# Where the parabolic Mott formula holds to 5 %

For degenerate electrons in a parabolic band, the Mott formula gives the thermopower from the density $n$ and the band-edge mass $m_0$:

$$|S|=\frac{\pi^2k_B^2T}{2e\,\varepsilon},\qquad \varepsilon=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m_0}.$$

Here it is tested on a model Kane band, $E(1+\alpha E)=\hbar^2k^2/2m_0$, with $m_0=0.20\,m_e$ and $\alpha=0.4$ eV$^{-1}$. The reference is the full transport integrals with an energy-independent relaxation time $\tau$. The errors therefore measure the formula within this model; in a real film, energy-dependent scattering can shift $S$ by much more than 5 %. How wide is the usable range, measured in Fermi energy?

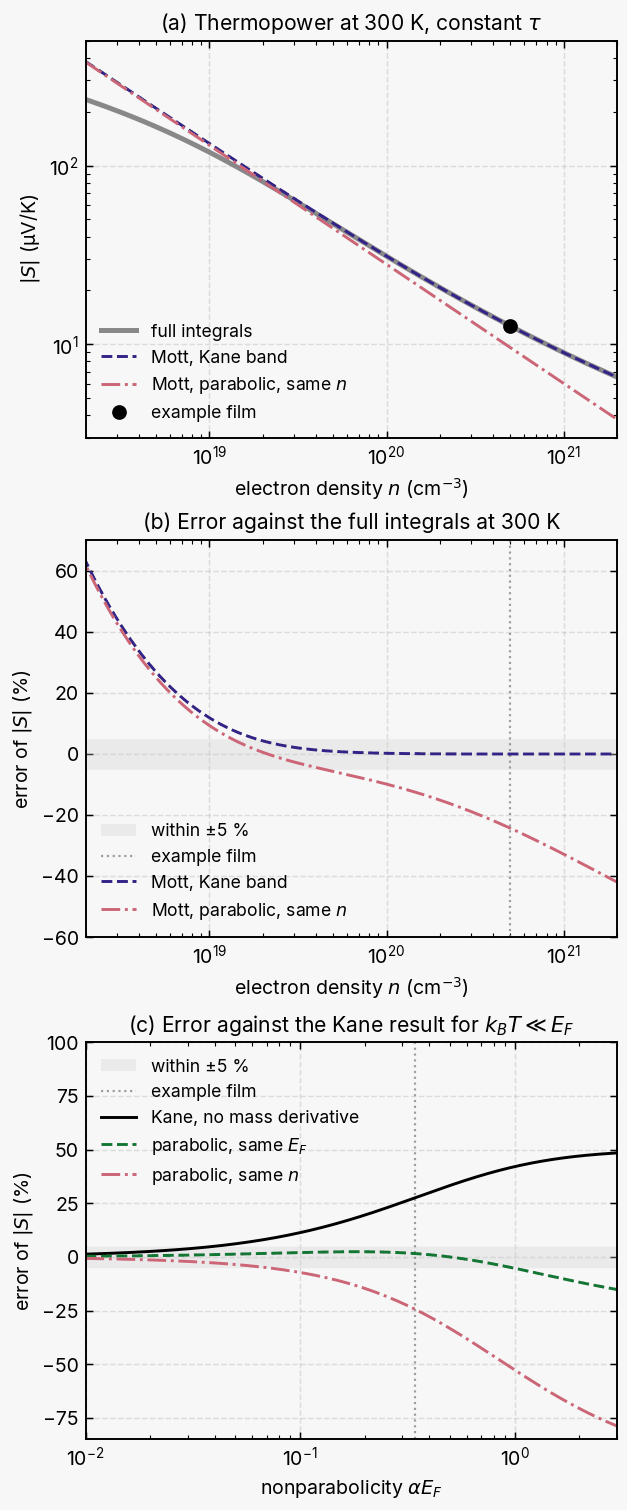

**Readings.** In panel (b), the salmon curve enters the grey ±5 % band at $n_1=(1.3\pm0.1)\times10^{19}$ cm$^{-3}$ and leaves it at $n_2=(4.5\pm0.5)\times10^{19}$ cm$^{-3}$. The second reading is less certain because the curve leaves at a shallow angle.

**Conversion.** With $\hbar^2/2m_0=0.1905$ eV nm$^2$, the two densities give $\varepsilon=0.101$ and $0.231$ eV. The zero-temperature Fermi energy of the Kane band follows from

$$E_F=\frac{\sqrt{1+4\alpha\varepsilon}-1}{2\alpha},$$

which gives 0.097 and 0.213 eV. Dividing by $k_BT=0.02585$ eV at 300 K,

$$3.8\pm0.2\;\lesssim\;\frac{E_F}{k_BT}\;\lesssim\;8.2\pm0.6 .$$

The formula thus has a ceiling as well as a floor, and the two are only about a factor of two apart in Fermi energy.

**What sets the limits.** The dashed blue curve uses the correct band, so its error comes only from the low-temperature expansion. Compare where it and the salmon curve enter the grey band: the cruder formula gets there at the lower density. The expansion overestimates $|S|$, the parabolic band underestimates it, and the two errors partly cancel. Where the salmon curve crosses zero, the blue one shows how much error is being cancelled.

**The ceiling without thermal help.** Panel (c) shows the limit $k_BT\ll E_F$, where only the band error remains. There the salmon curve leaves the grey band at $\alpha E_F=0.070\pm0.005$, so

$$E_F=\frac{0.070}{0.4\ \text{eV}^{-1}}=0.175\pm0.013\ \text{eV}.$$

At 300 K the ceiling was 0.213 eV, with a reading uncertainty of about 0.016 eV. The thermal error therefore extends the upper limit by $0.04\pm0.02$ eV. Cooling this electron gas makes it more degenerate, yet lowers the largest Fermi energy at which the parabolic formula stays within 5 %.

**Range for use.** At 300 K, the parabolic formula serves from about $1.3$ to $4.5\times10^{19}$ cm$^{-3}$. Above that, keep the Mott formula but use the Kane band: once the blue curve has entered the grey band, it stays there up to the highest density drawn.